\textbf{Student:} For a free electron, restricted kinetic balance already gives the energies in pairs $\pm E$. That looks like charge-conjugation symmetry to me, so I do not see what inverse or dual balance can add.

\textbf{Lecturer:} Charge conjugation pairs levels of two different angular symmetries, and your pairs belong to one. Matrices of size $2\times2$ will show the difference once the conventions are fixed. We use atomic units, so the electron mass is one and $c=137.036$, and we include the rest energy $c^2$ in $E$. Write the spinor as $r^{-1}(P\,\Omega_{\kappa m},\,iQ\,\Omega_{-\kappa m})$, with spherical spinors $\Omega$ and real radial functions $P$ and $Q$. The upper component has the orbital angular momentum $\ell$ given by $\ell(\ell+1)=\kappa(\kappa+1)$, so $\kappa=-1$ means $s_{1/2}$ and $\kappa=+1$ means $p_{1/2}$. For a bounded potential energy $V(r)$ that does not depend on $c$, the column $(P,Q)$ is an eigenvector of
\begin{equation}\label{eq:H}
H_\kappa[V]=\begin{pmatrix} V+c^2 & -cD_{-\kappa}\\ cD_\kappa & V-c^2\end{pmatrix},
\qquad D_\kappa=\frac{d}{dr}+\frac{\kappa}{r}.
\end{equation}
The particle is confined to a sphere of radius $R$, and $\langle f|g\rangle=\int_0^R fg\,dr$. Integration by parts, for functions that vanish at both ends, and direct multiplication give
\begin{equation}\label{eq:parts}
\langle f|D_\kappa g\rangle=-\langle D_{-\kappa}f|g\rangle,
\qquad
-D_{-\kappa}D_\kappa=-\frac{d^2}{dr^2}+\frac{\kappa(\kappa+1)}{r^2}.
\end{equation}
The Schr\"odinger kinetic energy of such a function, centrifugal term included, is therefore
\begin{equation}\label{eq:T}
T_\kappa[f]=\frac{\|D_\kappa f\|^2}{2\|f\|^2}.
\end{equation}

\textbf{Student:} I see no charge conjugation in those equations yet.

\textbf{Lecturer:} Let $\sigma$ swap the two components, $\sigma(P,Q)=(Q,P)$. Exchanging the rows and the columns of \eqref{eq:H} gives
\begin{equation}\label{eq:C}
\sigma H_\kappa[V]\,\sigma=\begin{pmatrix} V-c^2 & cD_\kappa\\ -cD_{-\kappa} & V+c^2\end{pmatrix}=-H_{-\kappa}[-V].
\end{equation}
If $(P,Q)$ solves the equation for $(E,V,\kappa)$, then $(Q,P)$ solves it for $(-E,-V,-\kappa)$. This is charge conjugation in radial form.

\textbf{Student:} If I subtract the rest energy, an electron level near zero cannot go over into another level near zero.

\textbf{Lecturer:} It does not. The shifted energy $W=E-c^2$ goes into $-W-2c^2$, so the plain change of sign requires the rest energy to be included. For a level $E_+$ of the electronic branch and a level $E_-$ of the positronic branch, define
\begin{equation}
\varepsilon_e=E_+-c^2,\qquad \varepsilon_p=-E_--c^2 .
\end{equation}
By \eqref{eq:C}, $\varepsilon_p$ is the energy above rest of a particle with quantum number $-\kappa$ in the potential $-V$, and the upper component of that particle is $Q$. In particular, the negative branch at $\kappa=-1$ describes a $p_{1/2}$ positron, while the positive branch describes an $s_{1/2}$ electron.

\textbf{Student:} A wall could spoil the symmetry, whatever the differential operator does.

\textbf{Lecturer:} We choose one that respects it. For two spinors regular at the origin, the surface term in $\langle\psi_1|H\psi_2\rangle-\langle H\psi_1|\psi_2\rangle$ is $c\,(Q_1P_2-P_1Q_2)$ at $r=R$. It vanishes under the condition
\begin{equation}\label{eq:wall}
P(R)+Q(R)=0,
\end{equation}
and the swap leaves this condition unchanged. For $V=0$ put $E=\sqrt{c^4+c^2k^2}$ and $\eta=ck/(E+c^2)$. In terms of spherical Bessel functions of argument $kr$, the regular solutions are $(rj_0,\,-\eta rj_1)$ for $\kappa=-1$ and $(rj_1,\,\eta rj_0)$ for $\kappa=+1$. With $z=kR$, the wall requires
\begin{equation}\label{eq:roots}
j_0(z)=\eta\,j_1(z)\quad(\kappa=-1),\qquad j_1(z)=-\eta\,j_0(z)\quad(\kappa=+1).
\end{equation}
As $c\to\infty$ at fixed $k$, $\eta$ tends to zero. We follow the roots that tend to the first zeros of $j_0$ and $j_1$, namely $\pi$ and $z_1=4.4934$. The negative levels follow from \eqref{eq:C}, so at $\kappa=-1$ the cavity has
\begin{equation}\label{eq:cavity}
\varepsilon_e\to\frac{\pi^2}{2R^2},\qquad \varepsilon_p\to\frac{z_1^2}{2R^2}.
\end{equation}
These are the lowest $s$ and $p$ levels of the Schr\"odinger equation with a hard wall. They differ, although the problem is symmetric under charge conjugation.

\textbf{Student:} Then my pairs must come from the basis. What does the swap do to a basis?

\textbf{Lecturer:} Take $N$ real orthonormal functions $u_i$, smooth on $[0,R]$, which vanish at least as $r^2$ at the origin and obey $u_i(R)=u_i'(R)=0$. Then $u_i$ and $D_{\pm\kappa}u_i$ vanish at both ends, so \eqref{eq:parts} applies to them and every spinor built from them obeys \eqref{eq:wall}. We use the same $u_i$ for $\kappa$ and $-\kappa$.

For $E$ near $c^2$, the second row of \eqref{eq:H} gives $Q\to D_\kappa P/2c$ at large $c$. For $E$ near $-c^2$, the first row gives $P\to D_{-\kappa}Q/2c$. Restricted kinetic balance (RKB) builds in the first relation, inverse kinetic balance (IKB) the second, and dual kinetic balance (DKB) both:
\begin{equation}\label{eq:bases}
\begin{aligned}
\mathrm{RKB}_\kappa:&\quad (u_i,\,0), && (0,\,D_\kappa u_i/2c),\\
\mathrm{IKB}_\kappa:&\quad (0,\,u_i), && (D_{-\kappa}u_i/2c,\,0),\\
\mathrm{DKB}_\kappa:&\quad f_i^+=(u_i,\,D_\kappa u_i/2c), && f_i^-=(D_{-\kappa}u_i/2c,\,u_i).
\end{aligned}
\end{equation}
Swap the components in each line and compare with the list for $-\kappa$:
\begin{equation}\label{eq:map}
\sigma\,\mathrm{RKB}_\kappa=\mathrm{IKB}_{-\kappa},\qquad
\sigma\,\mathrm{IKB}_\kappa=\mathrm{RKB}_{-\kappa},\qquad
\sigma\,\mathrm{DKB}_\kappa=\mathrm{DKB}_{-\kappa}.
\end{equation}
In the last relation $f^+$ and $f^-$ exchange roles. The swap preserves overlaps, and by \eqref{eq:C} it reverses the sign of every Hamiltonian matrix element. Hence the spectrum of a basis at $(\kappa,V)$ is minus the spectrum of its image at $(-\kappa,-V)$. The dual scheme is its own image, while RKB and IKB are images of each other.

\textbf{Student:} Being the image of another scheme is no defect. What does RKB get wrong?

\textbf{Lecturer:} Consider any basis with separate orthonormal sets $p_i$ for the upper component and $q_j$ for the lower one, all vanishing at both ends. Let $\Pi_{ji}=\langle q_j|D_\kappa p_i\rangle$, and let $V_P$ and $V_Q$ be the matrices of $V$ in the two sets. The coefficient vectors $X$ and $Y$ obey
\begin{equation}\label{eq:block}
\begin{pmatrix} V_P+c^2 & c\,\Pi^{T}\\ c\,\Pi & V_Q-c^2\end{pmatrix}
\begin{pmatrix}X\\Y\end{pmatrix}=E\begin{pmatrix}X\\Y\end{pmatrix}.
\end{equation}
Let $c\to\infty$ with these sets fixed. On the electronic branch $Y\to\Pi X/2c$, and on the positronic branch $X\to-\Pi^TY/2c$. Substitution leaves
\begin{equation}\label{eq:limits}
\left(\tfrac12\Pi^T\Pi+V_P\right)X=\varepsilon_eX,
\qquad
\left(\tfrac12\Pi\Pi^T-V_Q\right)Y=\varepsilon_pY .
\end{equation}
Call a limit correct if its matrix is the Rayleigh--Ritz matrix of the Schr\"odinger operator in the functions of the surviving component.

Let $\Lambda_P$ and $\Lambda_Q$ project onto the spans of the two sets. For a normalized upper function $p$, the first equation assigns the kinetic energy $\frac12\|\Lambda_QD_\kappa p\|^2$. For a normalized lower function $q$, the second assigns $\frac12\|\Lambda_PD_{-\kappa}q\|^2$, by \eqref{eq:parts}. Subtracting these from $T_\kappa[p]$ and $T_{-\kappa}[q]$ gives the kinetic deficits
\begin{equation}\label{eq:deficit}
\Delta_e=\tfrac12\|(1-\Lambda_Q)D_\kappa p\|^2\ge0,
\qquad
\Delta_p=\tfrac12\|(1-\Lambda_P)D_{-\kappa}q\|^2\ge0 .
\end{equation}
In RKB the lower space contains every $D_\kappa p$, so $\Delta_e=0$. Nothing in its construction puts $D_{-\kappa}q$ into the upper space, so the deficit falls on the positronic branch. By \eqref{eq:map}, IKB has $\Delta_p=0$ and carries the deficit on the electronic branch.

\textbf{Student:} A clever choice of the $u_i$ might make both deficits vanish.

\textbf{Lecturer:} Suppose that $\Delta_p=0$ for every $q$ in an RKB basis. Then $D_{-\kappa}D_\kappa$ maps the span of the $u_i$ into itself. It is symmetric on that finite-dimensional space, so the space contains an eigenfunction. That eigenfunction solves a linear second-order differential equation with zero value and zero slope at $R$, so it vanishes identically, which is a contradiction. Under our end conditions, every finite RKB basis contains lower functions with a positive deficit.

\textbf{Student:} The dual basis has no separate upper and lower sets, so your argument says nothing about it.

\textbf{Lecturer:} It needs its own calculation. For $V=0$,
\begin{equation}
\begin{aligned}
H_\kappa f_j^+&=\left(c^2u_j-\tfrac12D_{-\kappa}D_\kappa u_j,\ \ \tfrac{c}{2}D_\kappa u_j\right),\\
H_\kappa f_j^-&=\left(-\tfrac{c}{2}D_{-\kappa}u_j,\ \ \tfrac12D_\kappa D_{-\kappa}u_j-c^2u_j\right).
\end{aligned}
\end{equation}
Define the matrices
\begin{equation}\label{eq:KG}
(K_\kappa)_{ij}=\langle D_\kappa u_i|D_\kappa u_j\rangle,
\qquad
(G_\kappa)_{ij}=\langle D_\kappa u_i|D_\kappa D_{-\kappa}u_j\rangle .
\end{equation}
The overlap of $f_i^+$ with $f_j^-$, and the term of order $c$ in their Hamiltonian element, both contain the factor $\langle u_i|D_{-\kappa}u_j\rangle+\langle D_\kappa u_i|u_j\rangle$. It vanishes by \eqref{eq:parts}. The overlap and Hamiltonian matrices are thus
\begin{equation}\label{eq:dual}
\mathsf S=\begin{pmatrix}1+\dfrac{K_\kappa}{4c^2}&0\\0&1+\dfrac{K_{-\kappa}}{4c^2}\end{pmatrix},
\qquad
\mathsf H=\begin{pmatrix}c^2+\tfrac34K_\kappa&\dfrac{G_\kappa}{4c}\\ \dfrac{G_\kappa^T}{4c}&-c^2-\tfrac34K_{-\kappa}\end{pmatrix}.
\end{equation}
The upper diagonal block of $\mathsf H-c^2\mathsf S$ is $\frac12K_\kappa$, and the lower diagonal block of $-\mathsf H-c^2\mathsf S$ is $\frac12K_{-\kappa}$. A potential adds $V_u+O(c^{-2})$ to each diagonal block of $\mathsf H$, where $(V_u)_{ij}=\langle u_i|Vu_j\rangle$, and terms of order $1/c$ to the off-diagonal blocks. A coupling of order $1/c$ across a gap of order $c^2$ shifts the levels by $O(c^{-4})$. In the limit, therefore, $\varepsilon_e$ is an eigenvalue of $\frac12K_\kappa+V_u$, and $\varepsilon_p$ is an eigenvalue of $\frac12K_{-\kappa}-V_u$. Both are Rayleigh--Ritz matrices, so both limits are correct.

\textbf{Student:} I would still like to see a deficit that I can compute by hand.

\textbf{Lecturer:} Take $V=0$, $\kappa=\pm1$ and $N=1$. This gives one level on each branch, and so it is the smallest basis that has both. The polynomial of lowest degree that meets our end conditions is, with $x=r/R$,
\begin{equation}
u=n\,x^2(1-x)^2,\qquad n^2R=630.
\end{equation}

\textbf{Student:} An $s$ function should start as $r$, and yours starts as $r^2$.

\textbf{Lecturer:} This one function has to serve both signs of $\kappa$. If it started as $r$, then $D_{+1}u$ would tend to a nonzero constant at the origin, and $D_{-1}D_{+1}u$ would diverge as $1/r$ and fail to be square integrable. For our $u$,
\begin{equation}
\begin{aligned}
D_{-1}u&=\frac nR\,x(1-x)(1-3x), & D_{+1}D_{-1}u&=\frac n{R^2}\,(2-12x+12x^2),\\
D_{+1}u&=\frac nR\,x(1-x)(3-5x), & D_{-1}D_{+1}u&=\frac n{R^2}\,(10x^2-8x).
\end{aligned}
\end{equation}
The matrices \eqref{eq:KG} are now numbers, and integration of the polynomials gives
\begin{equation}\label{eq:numbers}
K_{-1}=\frac{12}{R^2},\qquad K_{+1}=\frac{24}{R^2},\qquad G_{-1}=-G_{+1}=\frac{21}{R^3}.
\end{equation}
The two derived functions have the kinetic energies
\begin{equation}\label{eq:derived}
T_{+1}[D_{-1}u]=\frac{21}{R^2},\qquad T_{-1}[D_{+1}u]=\frac{35}{2R^2}.
\end{equation}

In RKB, $p=u$ and $q=D_\kappa u/\sqrt{K_\kappa}$, so $\Pi=\sqrt{K_\kappa}$. In IKB, $q=u$ and $p=D_{-\kappa}u/\sqrt{K_{-\kappa}}$, so $\Pi=-\sqrt{K_{-\kappa}}$. The eigenvalues of \eqref{eq:block} are
\begin{equation}\label{eq:RI}
E_\pm^{\mathrm{RKB}}(\kappa)=\pm\sqrt{c^4+c^2K_\kappa},
\qquad
E_\pm^{\mathrm{IKB}}(\kappa)=\pm\sqrt{c^4+c^2K_{-\kappa}} .
\end{equation}
For DKB, normalize the two spinors in \eqref{eq:dual}. The diagonal elements become $A_\kappa$ and $-A_{-\kappa}$, and the off-diagonal element becomes $\gamma_\kappa$, where
\begin{equation}
A_\kappa=c^2+\frac{K_\kappa/2}{1+K_\kappa/4c^2},
\qquad
\gamma_\kappa=\frac{G_\kappa}{4c\sqrt{(1+K_\kappa/4c^2)(1+K_{-\kappa}/4c^2)}} .
\end{equation}
With $M=(A_\kappa+A_{-\kappa})/2$, the eigenvalues are
\begin{equation}\label{eq:D}
E_+^{\mathrm{DKB}}(\kappa)=A_\kappa+\delta,\qquad
E_-^{\mathrm{DKB}}(\kappa)=-A_{-\kappa}-\delta,\qquad
\delta=\frac{\gamma_\kappa^2}{M+\sqrt{M^2+\gamma_\kappa^2}} .
\end{equation}
The shift $\delta$ is the same for both signs of $\kappa$ and is of order $c^{-4}$. At every value of $c$, then,
\begin{equation}
E_\pm^{\mathrm{RKB}}(\kappa)=-E_\mp^{\mathrm{IKB}}(-\kappa),
\qquad
E_\pm^{\mathrm{DKB}}(\kappa)=-E_\mp^{\mathrm{DKB}}(-\kappa),
\end{equation}
as \eqref{eq:map} demands. At $\kappa=-1$ and $c\to\infty$, the pair $(\varepsilon_e,\varepsilon_p)$ tends to $(6,6)/R^2$ in RKB, to $(12,12)/R^2$ in IKB, and to $(6,12)/R^2$ in DKB.

\textbf{Student:} Those are limits. Do the differences survive at the physical speed of light?

\textbf{Lecturer:} Take $R=40$ bohr. The roots of \eqref{eq:roots} are $z=3.1413$ for $\kappa=-1$ and $z=4.4930$ for $\kappa=+1$. They give the last row of the following table, and \eqref{eq:RI} and \eqref{eq:D} give the other rows. All energies are in meV.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{$\kappa=-1$} & \multicolumn{2}{c}{$\kappa=+1$}\\
 & $\varepsilon_e$ ($s_{1/2}$) & $\varepsilon_p$ ($p_{1/2}$) & $\varepsilon_e$ ($p_{1/2}$) & $\varepsilon_p$ ($s_{1/2}$)\\
\hline
RKB & 102.04 & 102.04 & 204.09 & 204.09 \\
IKB & 204.09 & 204.09 & 102.04 & 102.04 \\
DKB & 102.04 & 204.09 & 204.09 & 102.04 \\
Cavity & 83.91 & 171.66 & 171.66 & 83.91 \\
\hline
\end{tabular}
\end{center}

Each entry of the first three rows agrees with its nonrelativistic limit to better than one part in $10^6$. Charge conjugation reverses the order of the four columns. The DKB row and the cavity row read the same in both directions, while the RKB row read backwards is the IKB row. In RKB the $p_{1/2}$ electron has 204.09 meV and the $p_{1/2}$ positron has 102.04 meV, although the cavity gives them equal energies.

The plot below follows the ratio $\varepsilon_p/\varepsilon_e$ of the $p_{1/2}$ positron to the $s_{1/2}$ electron at $\kappa=-1$ as the radius varies, with $V=0$, $N=1$ and the physical value of $c$. In a large sphere the cavity ratio tends to $z_1^2/\pi^2=2.05$ and the DKB ratio to 2, and in both cases the two levels stay apart even when a small sphere makes the motion relativistic. RKB and IKB give exactly 1 at every radius, so your pairs come from the basis and not from the cavity.

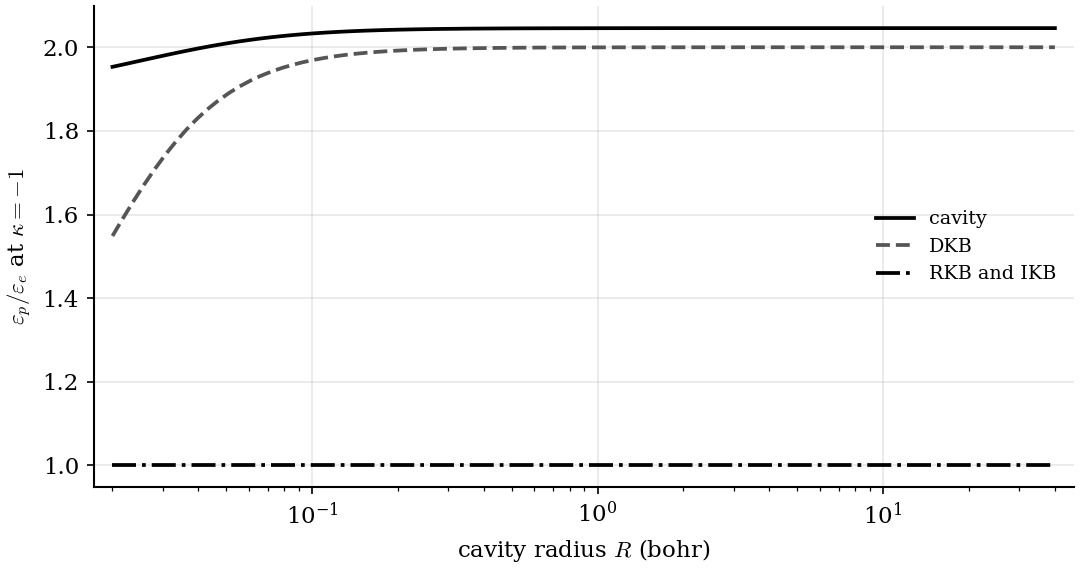

\textbf{Student:} A single trial function can give a poor energy in any method. How do I know that this is the deficit of \eqref{eq:deficit}?

\textbf{Lecturer:} Compute it both ways. At $\kappa=-1$ the RKB positron has the radial function $q\propto D_{-1}u$, whose kinetic energy by \eqref{eq:derived} is $21/R^2$, or 357.15 meV. The limit of the matrix problem assigns it $6/R^2$, which is $2/7$ of that. The difference is $15/R^2$. On the other side, $\langle u|D_{+1}D_{-1}u\rangle=-K_{-1}$, so the general formula \eqref{eq:deficit} gives
\begin{equation}
\Delta_p=\frac{\|D_{+1}D_{-1}u+K_{-1}u\|^2}{2K_{-1}}=\frac{15}{R^2},
\end{equation}
which is 255.11 meV.

A poor trial function could not produce this result by itself. By the variational principle, every $p$ function that vanishes at both ends has a kinetic energy of at least $z_1^2/2R^2$, or 171.69 meV. The RKB positron lies 69.65 meV below that bound.

At $\kappa=+1$ the deficit is $35/2R^2-12/R^2=11/2R^2$, or 93.54 meV. There the positron level still lies above the $s$ bound $\pi^2/2R^2$, so a deficit need not show itself as a level that is too low. By \eqref{eq:map}, the IKB electron has the same two deficits: $15/R^2$ at $\kappa=+1$ and $11/2R^2$ at $\kappa=-1$.

\textbf{Student:} Then I add functions until the positron level rises above the bound.

\textbf{Lecturer:} It will not rise. For $V=0$ and equally many upper and lower functions, the singular-value decomposition of $\Pi$ splits \eqref{eq:block} into $2\times2$ blocks with $E=\pm\sqrt{c^4+c^2s^2}$, one for each singular value $s$. That is the origin of your pairs. In RKB at $\kappa=-1$, they force the $p$ positron levels to equal the $s$ electron levels. In the limit the latter are Rayleigh--Ritz values, and the lowest one cannot increase when functions are added to $u$. The lowest positron level therefore stays at or below $6/R^2$, under the $p$ bound, in every such enlarged basis.

\textbf{Student:} Then I change the wall to $P(R)=0$. The solution $(rj_0,\,-\eta rj_1)$ holds for either sign of $E$, and the wall gives $k=\pi/R$ on both branches. The pairs are now real, and $6/R^2$ lies above $\pi^2/2R^2$ on both branches.

\textbf{Lecturer:} That is true for your wall. But the swap turns $P(R)=0$ into $Q(R)=0$, so your cavity is not its own image under charge conjugation. Its positron has the radial function $rj_1(\pi r/R)$, which does not vanish at $R$, and so the hard-wall bound does not apply to it. Whether a level falls below the level of the cavity thus depends on the wall. The deficit \eqref{eq:deficit} does not, because both components of every basis spinor vanish at $R$ and the matrices are the same for either wall. The function $D_{-1}u$ has the kinetic energy $21/R^2$ in both cases, and RKB assigns it $6/R^2$.

\textbf{Student:} The dual basis misses the cavity levels too. In what sense is it correct?

\textbf{Lecturer:} In the sense that we defined. Its limits at $\kappa=-1$ are $6/R^2=T_{-1}[u]$ for the electron and $12/R^2=T_{+1}[u]$ for the positron. Each is the full kinetic energy of the surviving function, with the centrifugal term of its own particle. They lie above the limits \eqref{eq:cavity} by 21.6 and 18.9 per cent. These are the errors that the trial function $u$ makes in the Schr\"odinger equation itself, and they have the sign that the variational principle requires.

\textbf{Student:} To reduce them I would choose different functions for the $s$ and $p$ states. Does the dual basis still map onto itself then?

\textbf{Lecturer:} It does if the choice is made in pairs. Build $f^+$ at $\kappa$ from a set $u_i$, and build $f^-$ from a set $v_i$, both meeting our end conditions. The swap gives
\begin{equation}
\sigma\,(u_i,\,D_\kappa u_i/2c)=(D_\kappa u_i/2c,\,u_i),
\qquad
\sigma\,(D_{-\kappa}v_i/2c,\,v_i)=(v_i,\,D_{-\kappa}v_i/2c).
\end{equation}
These are the spinors $f^-$ built from the $u_i$ and $f^+$ built from the $v_i$, both at $-\kappa$. The dual basis therefore maps onto itself when the positronic functions at each $\kappa$ are the electronic functions at $-\kappa$. A common set for both signs, as in our model, meets this condition.